# Energy spectrum of interface traps from the fall time in charge pumping

## Statement

The gate of an n-channel transistor is cycled between accumulation and inversion. The rise time and both gate levels stay fixed, and the fall time $t_f$ is varied. The charge $Q$ pumped per cycle then gives the density of interface traps at an energy set by $t_f$:

$$D_{it}(E_e)=-\frac{1}{qA\,kT}\,\frac{dQ}{d\ln t_f},\qquad E_e=E_i-kT\ln\!\left(v_{th}\,\sigma_n\,n_i\,t_e\right).$$

The relation is an equality when the traps empty up to a sharp energy front. When each trap empties exponentially in time, the right-hand side is an average of $D_{it}$ with a weight that peaks at $E_e$. The relation then holds for a density that varies little over an energy $kT$, with an error bounded below.

**Conventions.** Electron energy counts upward, and $q>0$.

- $Q>0$ is $q$ times the net number of electrons carried from the channel to the substrate per cycle. It equals the pumped current divided by the pulse frequency.
- $A$ is the gate area. $D_{it}$ is the number of traps per area and energy.
- $E_i$ is the intrinsic level at the interface, and $n_i$ is the intrinsic density.
- $\sigma_n$ is the electron capture cross-section, and $v_{th}$ is the mean thermal speed.
- $t_e$ is the time available for electron emission during the falling edge.

## The cycle and the emission rate

The gate voltage falls linearly from $V_H$ to $V_L$ in the time $t_f$. Electron capture is taken to stop at the threshold voltage $V_T$, and hole capture to start at the flat-band voltage $V_{FB}$, with $V_L<V_{FB}<V_T<V_H$. Between these two voltages the traps can emit electrons, for a time

$$t_e=\frac{V_T-V_{FB}}{V_H-V_L}\,t_f .$$

The prefactor is constant during the scan, so $d\ln t_e=d\ln t_f$.

The emission rate follows from detailed balance. In equilibrium a trap at energy $E$ has occupancy $f=1/[1+e^{(E-E_F)/kT}]$, with the degeneracy factor set to 1. The nondegenerate electron density at the interface is $n=n_ie^{(E_F-E_i)/kT}$. Capture and emission balance when $\sigma_nv_{th}n(1-f)=e_nf$. Since $(1-f)/f=e^{(E-E_F)/kT}$, the Fermi level cancels:

$$e_n(E)=\sigma_nv_{th}n_i\,e^{(E-E_i)/kT}.$$

This rate depends on the trap's position relative to the bands at the interface. It therefore stays constant while the gate voltage bends the bands.

## First derivation: counting traps between two fronts

This route works in energy and asks which traps carry charge through a full cycle.

**Falling edge.** Treat a trap as emptied if its emission time $1/e_n$ is shorter than $t_e$, and as still full if it is longer. The boundary satisfies $e_n(E_e)\,t_e=1$, or

$$\sigma_nv_{th}n_it_e\,e^{(E_e-E_i)/kT}=1
\quad\Longrightarrow\quad
E_e=E_i-kT\ln(v_{th}\sigma_nn_it_e).$$

Traps above $E_e$ have returned their electrons to the conduction band. Traps below $E_e$ have kept them.

**Rising edge.** The same argument applies to holes, with cross-section $\sigma_p$, thermal speed $v_p$ and emission time $t_h$. It gives a second boundary,

$$E_h=E_i+kT\ln(v_p\sigma_pn_it_h).$$

Traps below $E_h$ have emitted their holes to the valence band. Traps above $E_h$ still hold theirs. The rise time and the gate levels are fixed, so $E_h$ does not move during the scan.

**Balance for one cycle.** Take $E_h<E_e$. There are three groups of traps.

1. A trap above $E_e$ captures a channel electron in inversion and returns it during the fall. Its net contribution is zero.
2. A trap below $E_h$ emits a hole to the valence band during the rise and captures a hole from the substrate in accumulation. Its net contribution is zero.
3. A trap between $E_h$ and $E_e$ captures a channel electron in inversion. In accumulation that electron recombines with a substrate hole. Its contribution is $q$.

The sum over the third group is

$$Q=qA\int_{E_h}^{E_e}D_{it}(E)\,dE .$$

**Differentiation.** Only the upper limit depends on $t_f$, and $dE_e/d\ln t_f=-kT$. For a density continuous at $E_e$, the fundamental theorem of calculus gives

$$\frac{dQ}{d\ln t_f}=qA\,D_{it}(E_e)\,\frac{dE_e}{d\ln t_f}=-qA\,kT\,D_{it}(E_e).$$

Division by $-qAkT$ gives the stated result. A longer fall lowers the front and reduces $Q$, which accounts for the minus sign.

For two fall times $t_{f1}<t_{f2}$, the same integral gives the mean density between the two fronts:

$$\overline{D}_{12}=\frac{Q(t_{f1})-Q(t_{f2})}{qA\,kT\ln(t_{f2}/t_{f1})}.$$

## Second derivation: the emission current in time

This route introduces no front. It follows the electrons that flow back to the channel contacts during the falling edge.

**Charge balance.** Let $Q_c$ be the charge captured from the channel in inversion. Accumulation resets all traps to the empty state and the rising edge is fixed, so $Q_c$ does not depend on $t_f$. Let $i(t)$ be the magnitude of the emission current at time $t$ after the gate passes $V_T$. The emitted charge returns to the channel contacts, and what remains in the traps recombines with holes from the substrate:

$$Q(t_e)=Q_c-\int_0^{t_e}i(t)\,dt
\quad\Longrightarrow\quad
\frac{dQ}{dt_e}=-\,i(t_e).$$

**The current.** All traps are full at $t=0$, and capture is off. The occupancy obeys $df/dt=-e_nf$, so $f=e^{-e_nt}$. Each trap emits at the rate $e_ne^{-e_nt}$. With the band edges $E_v$ and $E_c$ at the interface,

$$i(t_e)=qA\int_{E_v}^{E_c}D_{it}(E)\,e_n(E)\,e^{-e_n(E)t_e}\,dE .$$

**Change of variable.** Set $x=e_n(E)\,t_e$. Since $e_n$ grows as $e^{E/kT}$, $dE=kT\,dx/x$. Multiplication of $dQ/dt_e$ by $t_e$ then gives

$$-\frac{1}{qA\,kT}\frac{dQ}{d\ln t_f}
=\int_{x_v}^{x_c}D_{it}\big(E(x)\big)\,e^{-x}\,dx\equiv D_m ,$$

where $x_v$ and $x_c$ are the values of $x$ at the two band edges.

**The energy that is probed.** Per unit energy, the weight in this average is $xe^{-x}/kT$. Its derivative with respect to $x$ is proportional to $(1-x)e^{-x}$, so the maximum lies at $x=1$. This means $e_n(E)\,t_e=1$, and solving for the energy gives

$$E=E_i-kT\ln(v_{th}\sigma_nn_it_e)=E_e .$$

The level $E_e$ thus appears as the peak of the response. In terms of it, $E(x)=E_e+kT\ln x$.

**The density.** The total weight is $e^{-x_v}-e^{-x_c}=1-\delta$, with $0<\delta\le x_v+e^{-x_c}$. Suppose that the slope of $D_{it}$ nowhere exceeds $G$ in magnitude. Then $|D_{it}(E)-D_{it}(E_e)|\le G\,kT\,|\ln x|$, and

$$\left|D_m-D_{it}(E_e)\right|\le K\,G\,kT+\delta\,D_{it}(E_e),\qquad
K=\int_0^\infty e^{-x}|\ln x|\,dx .$$

The integral has the value $K=$ 1.02. When $GkT\ll D_{it}(E_e)$ and $\delta\ll1$, the right-hand side is small compared with $D_{it}(E_e)$. Then $D_m=D_{it}(E_e)$ to leading order, which is the stated result.

**Shift and width.** With the limits extended to $0$ and $\infty$, the weight has the moments

$$\langle E\rangle=E_e-\gamma kT,\qquad
\langle(E-\langle E\rangle)^2\rangle=\frac{\pi^2}{6}(kT)^2,$$

where $\gamma=-\int_0^\infty e^{-x}\ln x\,dx$ is Euler's constant. For a density linear in energy, $D_m$ therefore equals $D_{it}(E_e-\gamma kT)$. The standard deviation of the energy response is $\pi kT/\sqrt6$, so cooling narrows it in proportion to $T$.

## What each route assumes

**Both routes** use these premises:

- The gate ramp is linear, and $V_T$, $V_{FB}$ and the temperature do not depend on $t_f$.
- Inversion fills the traps with electrons, and accumulation empties them.
- On the falling edge, between $V_T$ and $V_{FB}$, the traps emit electrons to the conduction band and exchange no other charge.
- $\sigma_n$ does not depend on energy, and the electrons at the interface are nondegenerate in the equilibrium used for detailed balance.
- All untrapped channel electrons return to the source and drain, so $Q$ contains trap charge alone.

**The first route** adds a sharp division between full and empty traps at $e_nt_e=1$, a corresponding division for holes, and the order $E_h<E_e$. It needs continuity of $D_{it}$ at $E_e$, but no limit on its slope.

**The second route** replaces the sharp division by exponential emission from each trap. It needs no hole front, because the rising edge enters through the constant $Q_c$. To replace the average $D_m$ by $D_{it}(E_e)$, it needs a density that varies little over $kT$ and a response that lies inside the gap.

## A scan at 200 K toward the conduction band

**Why cooling moves the front upward.** Let $N_c$ be the effective density of states of the conduction band. Then $n_i=N_ce^{-(E_c-E_i)/kT}$, and the front lies below the band edge by

$$E_c-E_e=kT\ln(\sigma_nv_{th}N_ct_e).$$

For a fixed effective mass, $v_{th}\propto T^{1/2}$ and $N_c\propto T^{3/2}$. At fixed $\sigma_n$ and $t_e$,

$$\frac{d(E_c-E_e)}{dT}=k\left[\ln(\sigma_nv_{th}N_ct_e)+2\right].$$

This is positive whenever $E_e$ lies below $E_c$. Cooling then brings the front closer to the conduction band.

**Model device.** The gate levels are 2 V and −2 V, the area is 10⁻⁶ cm², and the rise time is 100 ns. The assumed parameters are:

- $V_T=$ 0.6 V and $V_{FB}=$ −0.8 V
- a gap of 1.1 eV
- cross-sections of 10⁻¹⁵ cm² for electrons and holes
- an effective mass of 1 free-electron mass for both bands

These parameters are kept the same at both temperatures compared below. Equal masses place $E_i$ at midgap. The densities and speeds follow from

$$N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2},\qquad
v_{th}=\sqrt{\frac{8kT}{\pi m^*}},\qquad
n_i=N_ce^{-E_g/2kT}.$$

At 200 K they give $N_c=$ 1.37 × 10¹⁹ cm⁻³, $v_{th}=$ 8.79 × 10⁶ cm/s and $n_i=$ 1.89 × 10⁵ cm⁻³. The emission time is 0.350 times the fall time.

The charges in this table are made-up readings.

| $t_f$ (ns) | $Q$ (fC) | $E_e-E_i$ (meV) | $E_c-E_e$ (meV) |
|---|---|---|---|
| 100 | 12.9 | 406 | 144 |
| 1000 | 12.2 | 367 | 183 |
| 10000 | 11.6 | 327 | 223 |

At 300 K the shortest fall time would place the front 237 meV below the conduction band, compared with 144 meV at 200 K.

**Densities.** The formula for two fall times gives a mean density of 1.10 × 10¹¹ eV⁻¹ cm⁻² between the first two fronts. Between the last two it gives 9.44 × 10¹⁰ eV⁻¹ cm⁻². The mean density is higher in the interval nearer the conduction band.

**Energy response.** At 200 K the standard deviation of the response is 22.1 meV, and its mean lies 9.95 meV below $E_e$. The weight missing at the band edges is at most 8.0 × 10⁻²³ for all three fall times. Dividing the difference of the two mean densities by the distance between the interval midpoints gives a slope of 3.96 × 10¹¹ eV⁻² cm⁻². If the slope of $D_{it}$ nowhere exceeds this value, the bound $KGkT$ is 7.4 % of the lower mean density.

The trap energy $E$ is varied in the plot, which shows the weight $xe^{-x}/kT$ for the three fall times of the table, with the temperature fixed at 200 K and the other parameters those of the model device. Each curve peaks at its level $E_e$ and falls off more slowly toward lower energies. A longer fall time moves the response down in energy without changing its shape, and the responses for successive fall times overlap.

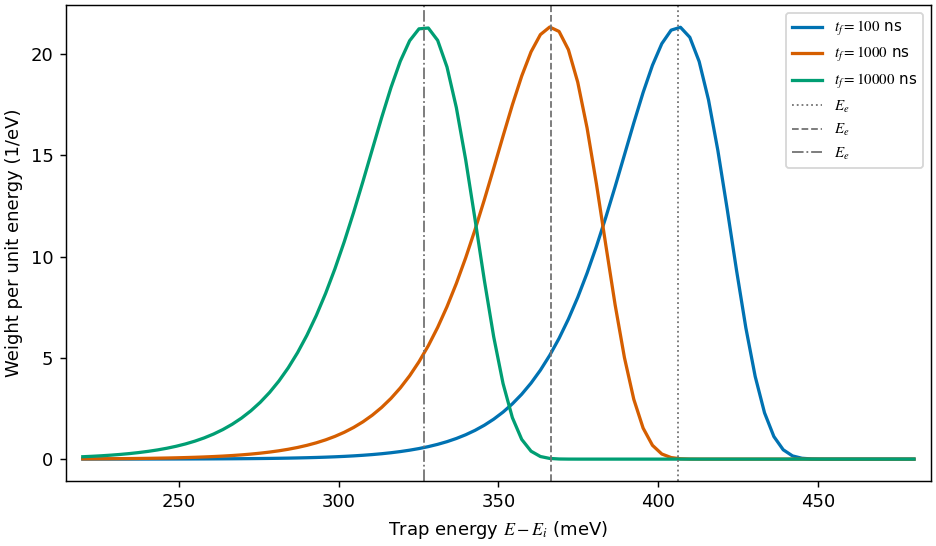

**Limit of the approach.** Let $n_T$ be the electron density at the interface when the gate passes $V_T$. The Fermi level there is $E_F=E_c-kT\ln(N_c/n_T)$, so

$$E_F-E_e=kT\ln(\sigma_nv_{th}n_Tt_e).$$

If the traps are in equilibrium with the channel when the gate passes $V_T$, the premise of filled traps requires $\sigma_nv_{th}n_Tt_e\gg1$ at the front. For an assumed $n_T=$ 10¹⁷ cm⁻³, the equilibrium occupancy at the front is 0.969 for the shortest fall time in the table. The front reaches the Fermi level at a fall time of 3.25 ns. For shorter falls, $E_e$ lies above $E_F$, where the equilibrium occupancy at $V_T$ is below one half. Equilibrium at $V_T$ is then incompatible with the premise of filled traps.